# Void growth fed by adatoms from the void floor

**The result under comment.** A circular void of radius $R$ in an oxide of thickness $d$ on silicon grows as

$$\frac{dR}{dt}=V\,\frac{I_1(R/L)}{I_0(R/L)},\qquad V=\frac{D n_0}{L N_{\rm ox} d}.$$

Here $n_0$ is the equilibrium adatom density per area, $D$ the adatom diffusivity, $L$ the exchange length, $N_{\rm ox}$ the number of SiO$_2$ units per volume, and $I_0$, $I_1$ are modified Bessel functions.

**Premises.**

- The floor is flat, and $D$ is the same in all directions and at all points.
- The crystal releases adatoms at a constant rate per area, and each adatom returns to it with probability $1/\tau$ per unit time.
- Adatoms leave the floor by this return or by reaction at the oxide edge.
- The edge is a vertical circular wall that absorbs every arriving adatom, so $n(R)=0$.
- Each absorbed adatom removes one SiO$_2$ unit by $\mathrm{Si+SiO_2\to 2\,SiO}$, and the SiO leaves as gas.

## Comment 1: where $n_0$ and $L$ enter

Let $G$ be the release rate per area. Without an oxide edge, equilibrium requires $G=n_0/\tau$. The net supply at density $n$ is therefore $(n_0-n)/\tau$, and

$$\frac{\partial n}{\partial t}=D\nabla^2 n+\frac{n_0-n}{\tau},\qquad L=\sqrt{D\tau}.$$

## Comment 2: why $I_0$ appears and $K_0$ does not

Set the time derivative to zero for now; Comment 5 bounds the error. The deficit $u=n_0-n$ obeys

$$u''+\frac{u'}{r}=\frac{u}{L^2}.$$

Its general solution is $aI_0(r/L)+bK_0(r/L)$. Near the centre $K_0(r/L)$ behaves as $-\ln r$, which carries a finite current through a vanishing circle. That would be a point source or sink, which the premises do not contain, so $b=0$. The edge condition $u(R)=n_0$ fixes $a$:

$$n_q(r,R)=n_0\left[1-\frac{I_0(r/L)}{I_0(R/L)}\right].$$

## Comment 3: from density to edge current

Since $I_0'=I_1$, the outward current per length of edge is

$$J_q=-D\left.\frac{\partial n_q}{\partial r}\right|_{R}=\frac{Dn_0}{L}\,\frac{I_1(R/L)}{I_0(R/L)}.$$

A balance over the whole floor gives the same current. With $\big(xI_1(x)\big)'=xI_0(x)$,

$$\int_0^R\frac{n_0-n_q}{\tau}\,2\pi r\,dr=\frac{2\pi n_0}{\tau I_0(R/L)}\,RL\,I_1(R/L)=2\pi R\,J_q,$$

where the last step uses $1/\tau=D/L^2$.

## Comment 4: from edge current to edge speed

An edge moving at speed $\dot R$ receives the current $-D\,\partial n/\partial r-n\dot R$ per length, taken relative to itself. The second term vanishes because $n(R)=0$, so the motion adds no sweeping term.

In time $dt$ the edge removes the oxide volume $2\pi R\,d\,dR$, which holds $2\pi R\,d\,N_{\rm ox}\,dR$ units of SiO$_2$. One unit per adatom gives

$$2\pi R\,d\,N_{\rm ox}\,\dot R=2\pi R\,J,\qquad \dot R=\frac{J}{N_{\rm ox}d}.$$

Inserting $J=J_q$ yields the stated law. Both the adatom and the SiO$_2$ unit supply one silicon atom to the two SiO molecules, so the count contains no further factor of 2.

## Comment 5: what the steady profile costs

The edge moves, so $n_q$ changes with time. Write $\rho=I_1(R/L)/I_0(R/L)$ and $\varepsilon=n_0/(N_{\rm ox}d)$. The integral forms

$$I_0(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}d\theta,\qquad I_1(x)=\frac1\pi\int_0^\pi \cos\theta\, e^{x\cos\theta}d\theta$$

make $\rho$ a weighted mean of $\cos\theta$, so $\rho<1$. The power series of $I_0$ and $I_1$ have positive coefficients, so $\rho>0$. Differentiating $n_q$ with respect to $R$ gives

$$\frac{\partial n_q}{\partial t}=\dot R\,\frac{\rho}{L}\,(n_0-n_q).$$

Let the void start with the profile $n_q$, and define $\mathcal L u=\partial_t u-D\nabla^2u+u/\tau$. The comparison principle for this parabolic operator, applied to regular solutions, says: if $\mathcal Lu\ge0$ inside the void and $u\ge0$ both initially and at the edge, then $u\ge0$ throughout. Use it three times.

1. $\mathcal Ln=n_0/\tau\ge0$, so $n\ge0$. As $n(R)=0$, the edge current is not negative, hence $\dot R\ge0$ and $\partial_t n_q\ge0$.
2. $\mathcal L(n_q-n)=\partial_t n_q\ge0$, so $n\le n_q$. Both densities vanish at the edge, so $J\le J_q$ and $\dot R\le V\rho$. With $V=\varepsilon L/\tau$ this gives
$$\partial_t n_q\le\varepsilon\rho^2\,\frac{n_0-n_q}{\tau}\le\frac{\varepsilon n_0}{\tau}.$$
3. $\mathcal L\big(n-(1-\varepsilon)n_q\big)=\varepsilon n_0/\tau-(1-\varepsilon)\,\partial_t n_q\ge0$, so $n\ge(1-\varepsilon)n_q$ and $J\ge(1-\varepsilon)J_q$.

The true speed is thus enclosed:

$$(1-\varepsilon)\,V\rho\le\dot R\le V\rho.$$

The law holds in the limit $\varepsilon\to0$: few adatoms per area of floor compared with SiO$_2$ units per area of oxide.

## Comment 6: the growth law integrates in closed form

Put $x=R/L$. The identity used in Comment 3 gives

$$\frac{I_0(x)}{I_1(x)}=\frac{\big(xI_1(x)\big)'}{xI_1(x)}=\frac{d}{dx}\ln\big[xI_1(x)\big].$$

Separating variables, the time to grow from $R_0$ to $R$ is

$$t=\frac{L}{V}\,\ln\frac{R\,I_1(R/L)}{R_0\,I_1(R_0/L)}.$$

## Comment 7: what "exponential" means

For $x\ll1$ the series give $I_1/I_0=x/2-x^3/16+\dots$, so

$$\dot R\simeq\frac{V}{2L}R=\frac{n_0}{2\tau N_{\rm ox}d}\,R,\qquad R\simeq R_0\,e^{Vt/(2L)}.$$

The density on the floor is then at most $n_0[1-1/I_0(x)]\simeq n_0x^2/4$. Return to the crystal is weak, and almost every released adatom reaches the edge. The supply is proportional to the void area, so the area grows at the relative rate $n_0/(\tau N_{\rm ox}d)$ and the radius at half that rate. This is the origin of the factor 2.

## Comment 8: what "linear" means

For $x\gg1$ the asymptotic series give $I_1/I_0=1-1/(2x)+\dots$, so $\dot R\to V$. Adatoms released much farther than $L$ from the edge return to the crystal before they reach it. The closed form shows how the straight line is approached:

$$Vt=R+\frac L2\ln\frac RL+\text{const}+o(1).$$

The slope $R/t$ tends to $V$, while the lag $Vt-R$ keeps growing logarithmically. "Linear" therefore describes the limiting slope, without a fixed offset.

The plot below shows the edge speed in units of $V$ against $R/L$, together with the limits for small and large voids. The full law lies below both limits and passes from one to the other around their crossing at $R=2L$, where the speed is 0.70 $V$.

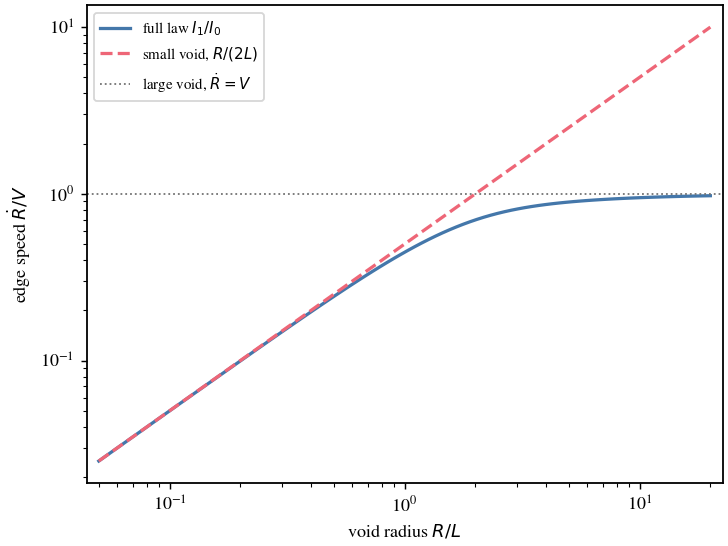

## Comment 9: a small void on Si(100)

Take $R_0=$ 5 nm, $d=$ 1 nm and a temperature of 750 °C, which is 1023.15 K with 0 °C at 273.15 K. The floor is a model Si(100) surface with the isotropic diffusion stated above. Its parameters are assumed:

| Assumed quantity | Value |
|---|---|
| SiO$_2$ unit density $N_{\rm ox}$ | 2.2 × 10²² cm$^{-3}$ |
| adatom site density $n_s$ | 7 × 10¹⁴ cm$^{-2}$ |
| adatom formation energy $E_f$ | 1.0 eV |
| diffusion prefactor $D_0$ | 10⁻³ cm$^2$/s |
| diffusion barrier $E_m$ | 0.7 eV |
| exchange length $L$ | 100 nm |

For dilute adatoms and thermally activated hopping the model sets

$$n_0=n_s e^{-E_f/k_BT},\qquad D=D_0e^{-E_m/k_BT}.$$

This gives $n_0=$ 8.31 × 10⁹ cm$^{-2}$ and $D=$ 3.56 × 10⁻⁷ cm$^2$/s. The limiting speed is $V=$ 1.35 nm/s.

At $R_0/L=$ 0.0500 the Bessel ratio is 0.0250, and the void edge moves at

$$\dot R=V\,\frac{I_1(R_0/L)}{I_0(R_0/L)}$$

which equals **0.0336 nm/s**. The parameter $\varepsilon$ is 3.8 × 10⁻⁶, so by Comment 5 the steady profile changes this speed by at most that fraction.

The closed form gives 103 s for the radius to double to 10 nm. The exponential law alone gives $(2L/V)\ln2$, which is shorter by 0.068 %. This void is in the exponential regime of the model.